# Choosing between two formulas for a light-guiding film

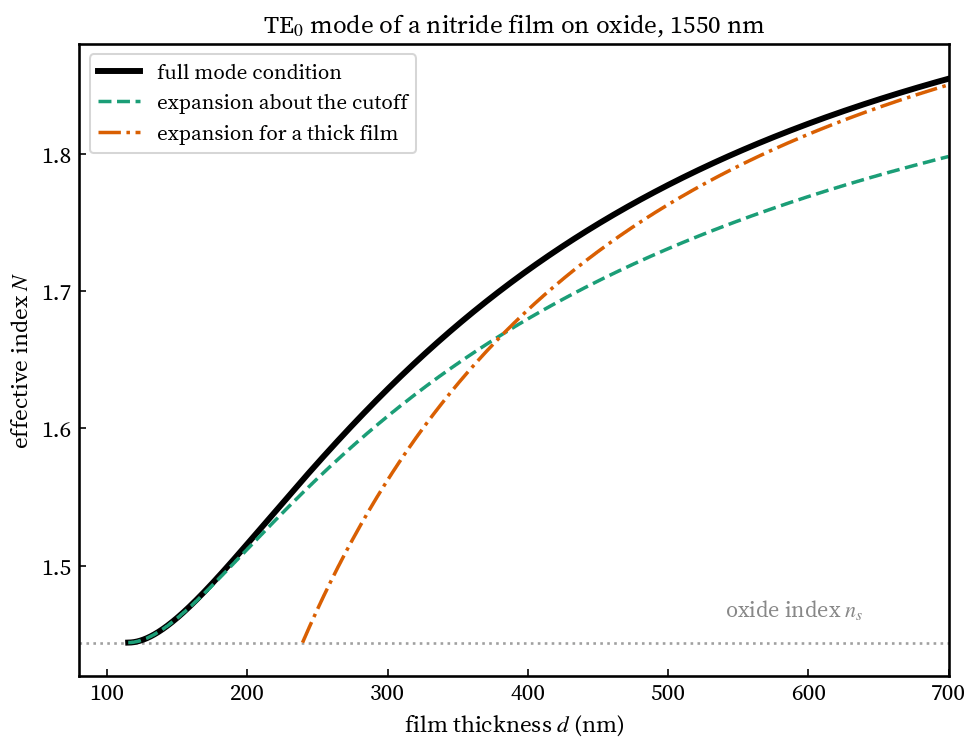

**Exercise**

A flat silicon nitride film lies on thick oxide, with air above. It can guide infrared light of vacuum wavelength $\lambda = 1550$ nm. Along the film the wavelength is $\lambda/N$, where $N$ is the effective index. The light is guided only if $N$ exceeds the oxide index $n_s$.

The black curve solves the full condition for the lowest TE mode (electric field parallel to the film) in ideal, lossless layers. The dashed and dash-dotted curves are two shortcut formulas.

1. What does each shortcut say about guiding in a film 200 nm thick? Which is right?
2. An engineer has both shortcuts but not the black curve. For films between 240 and 700 nm, how can she pick the better value of $N$ just by comparing the two results? At what thickness does her choice switch?
3. At what thickness is her chosen value furthest from the truth, and by how much?
4. At that thickness, how far must the light travel before the predicted wave is one full wavelength out of step with the true one?

**Solution**

**1.** At 200 nm the dashed curve is well above the dotted line and almost on the black one, so it correctly predicts guiding. The dash-dotted curve comes down to the dotted line near 240 nm. For a thinner film it predicts no guided light, which is wrong. It treats the field as half a wave fitted into the film plus a fixed allowance for the tails outside. That allowance suits thick films but is too small for thin ones. The half-wave is then squeezed too short across the film, which makes $N$ too low.

**2.** In this range both shortcuts lie below the black curve. The larger result is therefore always the closer one, and she should take it. The choice switches where the shortcuts cross, at about 380 nm: dashed for thinner films, dash-dotted for thicker ones.

**3.** With increasing thickness, the gap below the black curve widens for the dashed curve and narrows for the dash-dotted one. Her error therefore grows up to the crossing and shrinks beyond it. The worst place is the switch itself. There the shortcuts give $N \approx 1.67$ and the black curve about 1.70, so

$$\Delta N \approx 0.03.$$

**4.** A length $L$ holds $NL/\lambda$ wavelengths. The two counts differ by one when

$$\frac{\Delta N\,L}{\lambda} = 1, \qquad L = \frac{\lambda}{\Delta N} \approx \frac{1.55\ \mu\text{m}}{0.03} \approx 50\ \mu\text{m}.$$

An error of less than 2 % in $N$ costs a whole wavelength within about the width of a human hair. The better shortcut may do for a first choice of thickness, but a device that relies on waves staying in step needs the full condition.